\section*{Variants and angles of the fcc--bcc and bcc--hcp orientation relationships}

\paragraph{Conventions.}
A parent single crystal transforms into a product phase. The fcc phase is labelled $\gamma$, the bcc phase $\alpha$ and the hcp phase hex. Each crystal carries a right-handed orthonormal frame. In a cubic crystal this is the frame of the cube axes, so that the plane $(hkl)$ is normal to $[hkl]$. An orientation relationship (OR) is a proper rotation $R$ that converts components in the product frame into components in the parent frame. Its columns are the product axes as seen from the parent. Translations are disregarded.

$Q(\mathbf a,\theta)$ is the active right-handed rotation by $\theta$ about $\mathbf a$, with $\mathbf a$ given in the parent frame. The angle $\omega$ between two orientations is that of the rotation $R_2R_1^{-1}$:
\begin{equation}
1+2\cos\omega=\operatorname{tr}\,(R_2R_1^{T}).
\label{eq:angle}
\end{equation}

The point group of fcc and bcc is $m\bar3m$, of order 48. Its 24 proper rotations are the identity, half turns about the three $\langle100\rangle$ and six $\langle110\rangle$ axes, turns by $\pm120^\circ$ about the four $\langle111\rangle$ axes, and turns by $\pm90^\circ$ about the $\langle100\rangle$ axes. The point group of hcp is $6/mmm$, of order 24. Its proper rotations are the turns by multiples of $60^\circ$ about $c$ and half turns about six basal axes spaced by $30^\circ$, three of which are the $a$ axes $\langle2\bar1\bar10\rangle$. Any axis that carries a half turn is called twofold here.

The angle between $[100]$ and $[111]$ is
\begin{equation}
\theta_0=\arccos\frac{1}{\sqrt3}=54.74^\circ .
\end{equation}

\subsection*{Problem 1. Counting variants}

The variants of an OR are the distinct product orientations generated from $R$ by the point group $G_{\rm par}$ of the parent. Find their number $N$, and reduce the count to a comparison of symmetry axes.

\paragraph{Solution.}
For $k$ in the product group $G_{\rm prod}$, the matrices $R$ and $Rk$ describe the same crystal. An orientation is therefore a set $RG_{\rm prod}$. An operation $g$ of $G_{\rm par}$ leaves the parent unchanged and turns this set into $gRG_{\rm prod}$. Two operations $g_1$ and $g_2$ give the same set if and only if $R^{-1}g_2^{-1}g_1R$ lies in $G_{\rm prod}$, that is, if $g_2^{-1}g_1$ lies in the intersection group
\begin{equation}
H=G_{\rm par}\cap R\,G_{\rm prod}R^{-1}.
\end{equation}
The variants thus correspond one to one to the left cosets $gH$. By Lagrange's theorem,
\begin{equation}
N=\frac{|G_{\rm par}|}{|G_{\rm par}\cap R\,G_{\rm prod}R^{-1}|}.
\label{eq:count}
\end{equation}
Both point groups contain the inversion, which commutes with $R$. Hence $|H|=2|H^+|$, where $H^+$ is the subgroup of proper rotations, and for a cubic parent
\begin{equation}
N=\frac{24}{|H^+|}.
\label{eq:proper}
\end{equation}
If $k$ is a rotation about $\mathbf a$, then $RkR^{-1}$ is the rotation by the same angle about $R\mathbf a$. An element of $H^+$ is thus a rotation that both crystals possess about a common axis. Every cubic rotation other than the identity has a power of order 2 or 3. It suffices to search for shared twofold and shared threefold axes; if there are none, $H=\bar1$ and $N=24$.

\subsection*{Problem 2. The Bain relationship}

The fcc lattice, of parameter $a_\gamma$, contains a body-centred tetragonal cell with edges $\frac12a_\gamma[1\bar10]$, $\frac12a_\gamma[110]$ and $a_\gamma[001]$. Stretch this cell into a bcc cube of edge $a_\alpha$ without turning its edges. Find the stretch, the OR and $N$.

\paragraph{Solution.}
The edges have lengths $a_\gamma/\sqrt2$, $a_\gamma/\sqrt2$ and $a_\gamma$. With $r=a_\alpha/a_\gamma$ the stretch in the parent frame is
\begin{equation}
U=\operatorname{diag}\,(\sqrt2\,r,\ \sqrt2\,r,\ r).
\label{eq:bain}
\end{equation}
Call $[001]_\gamma$ its Bain axis. The three edges become $[100]_\alpha$, $[010]_\alpha$ and $[001]_\alpha$, so
\begin{equation}
R_{\rm B}=Q([001],-45^\circ)=\frac1{\sqrt2}
\begin{pmatrix}1&1&0\\-1&1&0\\0&0&\sqrt2\end{pmatrix}.
\end{equation}
The crystals share the fourfold axis $[001]$. They also share the four twofold axes normal to it, since these are spaced by $45^\circ$. So $H^+$ contains the group $422$, of order 8. Its order divides 24 and is therefore 8 or 24. The product axis $[111]_\alpha$ points along $(\sqrt2,0,1)$, which is not a threefold axis of the parent, and this excludes 24. Hence $H=4/mmm$, $|H|=16$ and $N=3$: one variant for each choice of the Bain axis.

\subsection*{Problem 3. Parallel close-packed planes}

Let $(111)_\gamma\parallel(011)_\alpha$, with common normal $\mathbf n$. Measure azimuths about $\mathbf n$ from $[1\bar10]_\gamma$ towards $[11\bar2]_\gamma$, and let $\varphi$ be the azimuth of $[100]_\alpha$. Find $N$ as a function of $\varphi$. Apply the result to the Nishiyama--Wassermann (NW) relationship, $[1\bar10]_\gamma\parallel[100]_\alpha$, and to the Kurdjumov--Sachs (KS) relationship, $[10\bar1]_\gamma\parallel[11\bar1]_\alpha$.

\paragraph{Solution.}
A shared axis makes the same angle with $\mathbf n$ in both crystals. Scalar products with $[111]_\gamma$ and $[011]_\alpha$ give these polar angles, with the number of axes in brackets:
\begin{center}
\begin{tabular}{lll}
\hline
axes & fcc, from $[111]$ & bcc, from $[011]$\\
\hline
twofold & $90^\circ-\theta_0$ (3), $\theta_0$ (3), $90^\circ$ (3) & $0^\circ$ (1), $45^\circ$ (2), $60^\circ$ (4), $90^\circ$ (2)\\
threefold & $0^\circ$ (1), $180^\circ-2\theta_0$ (3) & $90^\circ-\theta_0$ (2), $90^\circ$ (2)\\
\hline
\end{tabular}
\end{center}
There is one match, the twofold axes at $90^\circ$, which lie in the common plane. Any other fcc entry and bcc entry of the same row differ by at least $60^\circ-\theta_0$.

In the common plane the parent has three $\langle110\rangle$ axes, at azimuths $0^\circ$, $60^\circ$ and $120^\circ$ modulo $180^\circ$. The product has $[100]_\alpha$ at $\varphi$ and $[01\bar1]_\alpha$ at $\varphi+90^\circ$. A pair coincides when $\varphi$ is a multiple of $30^\circ$. Two pairs cannot coincide together, because $90^\circ$ is not a multiple of $60^\circ$. A $\langle110\rangle$ axis carries a half turn and no quarter turn, so $|H^+|$ is 2 or 1, and \eqref{eq:proper} gives
\begin{equation}
N=\begin{cases}12\quad(H=2/m), & \varphi\ \text{a multiple of }30^\circ,\\
24\quad(H=\bar1), & \text{otherwise.}\end{cases}
\label{eq:phi}
\end{equation}
NW has $\varphi=0$ and hence 12 variants.

For KS, the direction $[11\bar1]_\alpha$ has azimuth $\varphi+\theta_0$ and $[10\bar1]_\gamma$ has azimuth $60^\circ$. They are parallel when $\varphi$ equals
\begin{equation}
\delta=60^\circ-\theta_0=5.26^\circ .
\label{eq:delta}
\end{equation}
KS is therefore NW turned by $\delta$ about the close-packed normal, and by \eqref{eq:phi} it has 24 variants. The parent mirror $(1\bar10)_\gamma$ keeps $\mathbf n$ and sends $\varphi$ to $-\varphi$. Each NW variant thus lies midway between two KS variants, which are $2\delta=10.53^\circ$ apart.

\subsection*{Problem 4. The Pitsch and Burgers relationships}

Count the variants of (a) the Pitsch relationship for an fcc parent, $(010)_\gamma\parallel(\bar110)_\alpha$ and $[10\bar1]_\gamma\parallel[11\bar1]_\alpha$; (b) the Burgers relationship for a bcc parent, $(011)_\alpha$ parallel to the basal plane of hcp and $[11\bar1]_\alpha\parallel[2\bar1\bar10]_{\rm hex}$.

\paragraph{Solution.}
(a) A $\langle111\rangle$ axis of the product lies along a $\langle110\rangle$ axis of the parent. Normal to it, a $\langle110\rangle$ axis of the product lies along a $\langle100\rangle$ axis of the parent. This is the NW arrangement with the two crystals exchanged. Both have the same point group, so the comparison of axes in Problem 3 applies with $\varphi=0$. The shared rotation is the half turn about $[010]_\gamma$, so $H=2/m$ and $N=12$.

(b) The rotation axes of hcp are $c$ and the six basal axes. The $c$ axis lies along $[011]_\alpha$, about which the parent has a half turn and no other rotation. This half turn is shared.

Measure azimuths in the common plane from $[100]_\alpha$. The twofold axes of the parent in this plane are at $0^\circ$ and $90^\circ$. The basal axes are at $\theta_0$ plus multiples of $30^\circ$. As $\theta_0$ is not a multiple of $30^\circ$, none of them is shared. Hence $H=2/m$ and $N=12$.

The twelve variants arise from six $\{011\}$ planes with two $\langle111\rangle$ axes in each. The two variants on one plane have an $a$ axis at $\theta_0$ and at $180^\circ-\theta_0$ respectively. The difference is $60^\circ+2\delta$, so modulo the sixfold rotation they differ by $2\delta$ about $c$. Turning the Burgers orientation by $\delta$ about $c$ brings the basal axes to multiples of $30^\circ$. Both in-plane twofold axes of the parent are then shared, $H=mmm$, and the count falls to 6.

\subsection*{Problem 5. Angles between the fcc--bcc relationships}

Write the NW, Pitsch and KS orientations as rotations of $R_{\rm B}$. Find their angles from Bain and the angle between Pitsch and KS.

\paragraph{Solution.}
\emph{NW.} Bain already has $[100]_\alpha\parallel[1\bar10]_\gamma$, so the two differ by a rotation about this axis. In the plane $(1\bar10)_\gamma$, Bain places $[011]_\alpha$ at $45^\circ$ from $[001]_\gamma$, whereas $[111]_\gamma$ lies at $\theta_0$ on the same side. A positive rotation about $[\bar110]$ carries $[001]$ towards $[110]$. Therefore
\begin{equation}
R_{\rm NW}=Q([\bar110],\beta)\,R_{\rm B},\qquad
\beta=\theta_0-45^\circ=9.74^\circ .
\label{eq:nw}
\end{equation}

\emph{Pitsch.} Bain already has $[\bar110]_\alpha\parallel[010]_\gamma$. It places $[11\bar1]_\alpha$ along $(\sqrt2,0,-1)$, at $180^\circ-\theta_0$ from $[001]_\gamma$, whereas $[10\bar1]_\gamma$ lies at $135^\circ$. The difference is again $\beta$:
\begin{equation}
R_{\rm P}=Q([010],\beta)\,R_{\rm B}.
\label{eq:pitsch}
\end{equation}

\emph{KS.} KS and Pitsch both have $[11\bar1]_\alpha\parallel[10\bar1]_\gamma$, so they differ by a rotation about this direction. In the plane normal to it, measure angles from $[010]_\gamma$ towards $[101]_\gamma$. Pitsch places $[011]_\alpha$ at $60^\circ$, its angle with $[\bar110]_\alpha$. KS places it along $[111]_\gamma$, at $\theta_0$. The difference is $\delta$, and together with Problem 3,
\begin{equation}
R_{\rm KS}=Q([111],\delta)\,R_{\rm NW}=Q([\bar101],\delta)\,R_{\rm P}.
\label{eq:ks}
\end{equation}
By \eqref{eq:nw} and \eqref{eq:ks}, KS follows from Bain by two rotations about the perpendicular axes $[\bar110]$ and $[111]$. For perpendicular axes the scalar part of the product of two unit quaternions is the product of their scalar parts. The angle of KS from Bain thus obeys
\begin{equation}
\cos\frac{\omega_{\rm KS}}2=\cos\frac\beta2\,\cos\frac\delta2,\qquad
\omega_{\rm KS}=11.06^\circ .
\label{eq:omega}
\end{equation}

Replacing $R$ by an equivalent $Rk$ multiplies the relative rotation by a rotation of at least $90^\circ$. By the triangle inequality for rotation angles, an angle $\omega$ then becomes at least $90^\circ-\omega$. All the angles above are below $45^\circ$, so each is the smallest among the equivalent descriptions of its pair.

The intersection groups, variant counts and angles of Problems 2 to 5 follow from the point groups and the stated parallelisms, and contain no lattice parameter:
\begin{center}
\begin{tabular}{llccc}
\hline
OR & $H$ & $|H|$ & $N$ & angle from Bain\\
\hline
Bain & $4/mmm$ & 16 & 3 & $0^\circ$\\
Nishiyama--Wassermann & $2/m$ & 4 & 12 & $9.74^\circ$\\
Pitsch & $2/m$ & 4 & 12 & $9.74^\circ$\\
Kurdjumov--Sachs & $\bar1$ & 2 & 24 & $11.06^\circ$\\
Burgers (bcc to hcp) & $2/m$ & 4 & 12 & --\\
\hline
\end{tabular}
\end{center}

\subsection*{Problem 6. A model plate of Fe--30Ni martensite}

Model the alloy by an fcc parent and a bcc product with the assumed parameters $a_\gamma=0.360$ nm and $a_\alpha=0.288$ nm. All numbers from here on belong to this model. The premises are:
\begin{itemize}
\item The plate is a stack of twin lamellae with Bain axes $[001]_\gamma$ and $[100]_\gamma$, joined coherently on $(101)_\gamma$.
\item Each lamella undergoes its Bain stretch and a rigid rotation, with no elastic strain.
\item The volume average $F$ of the deformation leaves every vector of one plane, the habit plane, unchanged.
\end{itemize}
For $\frac12<r^2<\frac23$, find the volume fraction $f<\frac12$ of the $[100]$ lamellae and the habit plane.

\paragraph{Solution.}
Use the right-handed frame $\mathbf t=[10\bar1]/\sqrt2$, $\mathbf y=[010]$, $\mathbf p=[101]/\sqrt2$. The shear $S(s)=1+s\,\mathbf t\mathbf p^{T}$ leaves the twin plane fixed, so $U$ and $US(s)$ join coherently on it. By \eqref{eq:bain}, the metric $S^TU^2S$ has the eigenvalue $2r^2>1$ along $\mathbf y$, and in the $(\mathbf t,\mathbf p)$ plane it has the block
\begin{equation}
M(s)=\frac{r^2}{2}\begin{pmatrix}3&1+3s\\1+3s&3+2s+3s^2\end{pmatrix},
\qquad \det M=v^2,\qquad v=\sqrt2\,r^2<1 .
\label{eq:metric}
\end{equation}
At $s=-\frac23$ this is $M(0)$ with the off-diagonal sign reversed, which is the metric of $\operatorname{diag}(r,\sqrt2\,r,\sqrt2\,r)$. So $US(-\frac23)$ is the Bain stretch with axis $[100]$ followed by a rotation. Let $W$ be the rotation of the $[001]$ lamellae. Since $S$ is linear in $s$, the volume average is
\begin{equation}
F=W\,U\,S\!\left(-\tfrac23f\right).
\end{equation}

The quadratic form of $F^TF-1$ vanishes on the habit plane. A nondegenerate form in three dimensions cannot vanish on a plane, so $F^TF$ has an eigenvalue 1. The eigenvalues of $M$ are then 1 and $v^2$. From \eqref{eq:metric}, $\operatorname{tr}M=r^2[17+(1-2f)^2]/6$. Setting this equal to $1+2r^4$ gives
\begin{equation}
(1-2f)^2=\frac{(2-3r^2)(3-4r^2)}{r^2}.
\label{eq:f}
\end{equation}
The right side falls from 1 to 0 across the stated range of $r^2$, so there is one root with $0<f<\frac12$.

The first row of $M-1$ fixes the eigenvector $\mathbf e$ of eigenvalue 1, and with it the eigenvector $\mathbf w$ of eigenvalue $v^2$:
\begin{equation}
\mathbf e=\cos\chi\,\mathbf t+\sin\chi\,\mathbf p,\qquad
\mathbf w=-\sin\chi\,\mathbf t+\cos\chi\,\mathbf p,\qquad
\tan\chi=\frac{2-3r^2}{r^2(1-2f)} .
\end{equation}
The principal stretches along $\mathbf e$, $\mathbf y$, $\mathbf w$ are 1, $\sqrt2\,r$, $v$. The vector $\mathbf q=\cos\psi\,\mathbf w-\sin\psi\,\mathbf y$ keeps its length if $v^2\cos^2\psi+2r^2\sin^2\psi=1$, and it stays perpendicular to $\mathbf e$. The plane spanned by $\mathbf e$ and $\mathbf q$ is then undistorted. Its normal is
\begin{equation}
\mathbf h=\cos\psi\,\mathbf y+\sin\psi\,\mathbf w,\qquad
\tan^2\psi=\frac{1-v^2}{2r^2-1}.
\end{equation}
Both signs of $\psi$ solve the problem; take $\psi>0$.

The model has $r=0.800$, inside the stated range. Then $f=0.383$, $\chi=28.06^\circ$, $\psi=38.78^\circ$ and
\begin{equation}
\mathbf h=(0.183,\ 0.780,\ 0.599)_\gamma .
\end{equation}

\subsection*{Problem 7. Orientation and variants of the plate}

Find the OR $R_{\rm M}$ of the majority lamellae, its angles from Bain, NW and KS, and its number of variants.

\paragraph{Solution.}
$U$ does not turn the cell edges, so $R_{\rm M}=WR_{\rm B}$. The rotation $W$ has to return $\mathbf e$ and $\mathbf q$ to their original directions. Build it in two steps.

Let $V$ be the symmetric stretch with the principal axes and values of Problem 6. $V$ and $US$ have the same metric and both map $\mathbf y$ along itself, so $V=Q(\mathbf y,\rho)\,US$ for some $\rho$. Apply both sides to $\mathbf t$. Measure angles from $\mathbf t$ towards $\mathbf p$; a positive rotation about $\mathbf y$ lowers them. The vector $US\mathbf t=U\mathbf t$ points along $(\sqrt2,0,-1)$, at the angle $\beta$. The vector $V\mathbf t=\cos\chi\,\mathbf e-v\sin\chi\,\mathbf w$ lies at $\chi-\arctan(v\tan\chi)$. Hence
\begin{equation}
\rho=\beta-\chi+\arctan(v\tan\chi)=7.43^\circ .
\end{equation}
Next, $V$ fixes $\mathbf e$ and sends $\mathbf q$ to $v\cos\psi\,\mathbf w-\sqrt2\,r\sin\psi\,\mathbf y$. Since $\sqrt2\,r/v=1/r$, it turns $\mathbf q$ about $\mathbf e$ by
\begin{equation}
\sigma=\arctan\frac{\tan\psi}{r}-\psi=6.34^\circ .
\end{equation}
Undoing this turn leaves the habit plane fixed, so
\begin{equation}
R_{\rm M}=Q(\mathbf e,-\sigma)\,Q(\mathbf y,\rho)\,R_{\rm B}.
\label{eq:plate}
\end{equation}
By \eqref{eq:angle}, $R_{\rm M}$ lies $9.77^\circ$ from Bain, $1.70^\circ$ from NW and $3.70^\circ$ from KS. It is nearer to NW than to KS. The normals of $(111)_\gamma$ and $(011)_\alpha$ are $0.55^\circ$ apart, so \eqref{eq:phi} does not apply directly.

The plot below shows the angles of $R_{\rm M}$ from NW and KS as $a_\alpha$ runs through the range $\frac12<r^2<\frac23$ at fixed $a_\gamma=0.360$ nm, with the model value $a_\alpha=0.288$ nm marked. At the lower end the angles tend to those of Bain, $9.74^\circ$ and $11.06^\circ$. As $a_\alpha$ grows, the plate passes close to NW without reaching it; only beyond the model value does it become nearer to KS, which it approaches at the upper end.

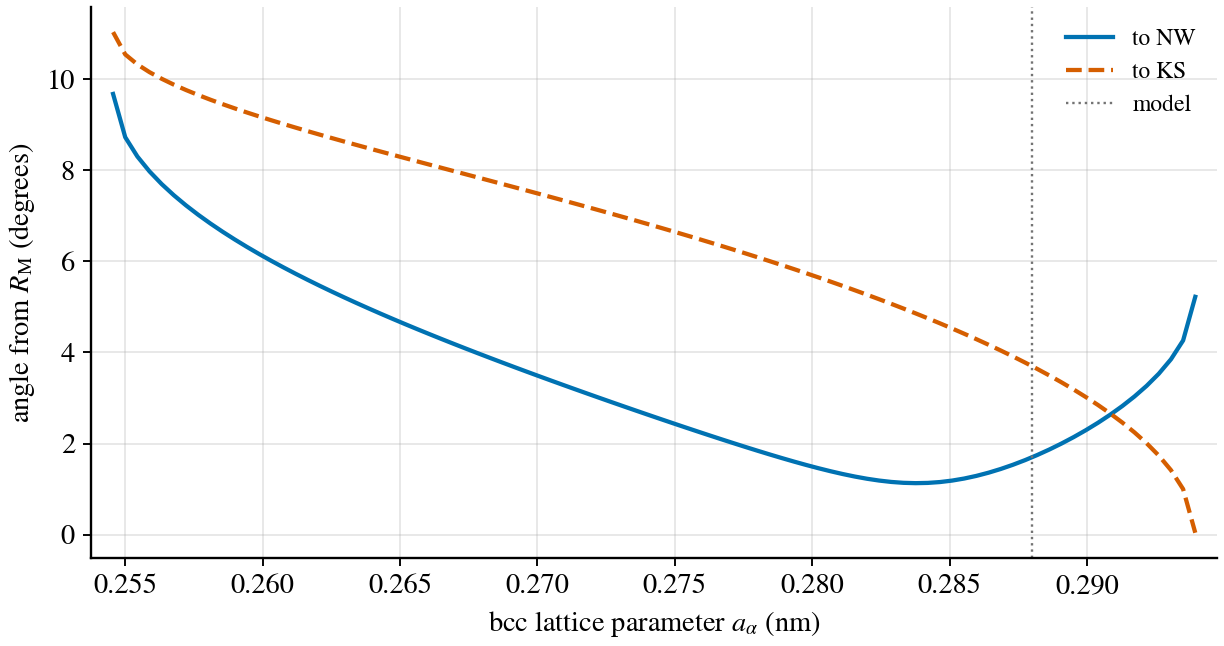

To count the variants, note that passing from NW to $R_{\rm M}$ moves each product axis by at most $1.70^\circ$, which is less than $\delta$. In NW, by Problem 3, a product axis is at least $\delta$ from every parent axis of the same order, unless both are twofold axes in the common plane. Of the latter, $[01\bar1]_\alpha$ is $30^\circ$ from the nearest parent axis. The one remaining candidate for a shared axis is $[100]_\alpha$ with $[1\bar10]_\gamma$, and \eqref{eq:plate} puts these $1.70^\circ$ apart. No axis is shared, so $H=\bar1$ and \eqref{eq:count} gives
\begin{equation}
N=\frac{48}{2}=24 .
\end{equation}
This equals the number of choices in Problem 6: three majority Bain axes, two minority axes for each, two $\{101\}$ twin planes for each pair, and two signs of $\psi$.

\subsection*{Problem 8. The variants in a pole figure}

One parent grain of the model contains plates of all variants. Find the directions of the $\{200\}_\alpha$ reciprocal lattice vectors (poles) of the majority lamellae within $15^\circ$ of $[001]_\gamma$. Compare them with those of Bain, NW, Pitsch and KS.

\paragraph{Solution.}
The $\{200\}_\alpha$ poles point along the columns of $R$ and their negatives. All five ORs lie within $\omega_{\rm KS}$ of Bain. Their first two columns are therefore within $\omega_{\rm KS}$ of $\langle110\rangle_\gamma$ directions, and at least $45^\circ-\omega_{\rm KS}$ from every cube axis of the parent. These poles fall outside the cone in every variant.

The third column has polar angle $\Theta$ from $[001]_\gamma$ and azimuth $\Phi$ from $[100]_\gamma$, with
\begin{equation}
\cos\Theta=R_{33},\qquad \tan\Phi=R_{23}/R_{13}.
\end{equation}
Parent operations that move $[001]_\gamma$ to another cube axis carry this pole out of the cone. The others generate poles at the same $\Theta$, with azimuths $\pm\Phi$ plus multiples of $90^\circ$. There is one pole if $\Theta=0$. Otherwise there are four if $\Phi$ is a multiple of $45^\circ$, and eight if it is not. Equations \eqref{eq:nw}, \eqref{eq:pitsch}, \eqref{eq:ks} and \eqref{eq:plate} give:
\begin{center}
\begin{tabular}{lccc}
\hline
OR & $\Theta$ & $\Phi$ & poles\\
\hline
Bain & $0^\circ$ & -- & 1\\
NW & $9.74^\circ$ & $45^\circ$ & 4\\
Pitsch & $9.74^\circ$ & $0^\circ$ & 4\\
KS & $10.53^\circ$ & $24.2^\circ$ & 8\\
model plate & $9.66^\circ$ & $40.5^\circ$ & 8\\
\hline
\end{tabular}
\end{center}
In each case the number of poles is $N/3$.

The NW pole lies on the mirror plane $(1\bar10)_\gamma$. A unit vector at $(\Theta,\Phi)$ is at a distance $\sin\Theta\,\sin(45^\circ-\Phi)$ from this plane, so its angle $\Delta$ with its mirror image obeys
\begin{equation}
\sin\frac\Delta2=\sin\Theta\,\sin(45^\circ-\Phi).
\end{equation}
KS splits each NW pole into a pair with $\Delta=7.44^\circ$. The model Fe--30Ni plates split it into a pair with $\Delta=1.51^\circ$. Four such pairs around each of the three cube axes of the parent make up the 24 variants.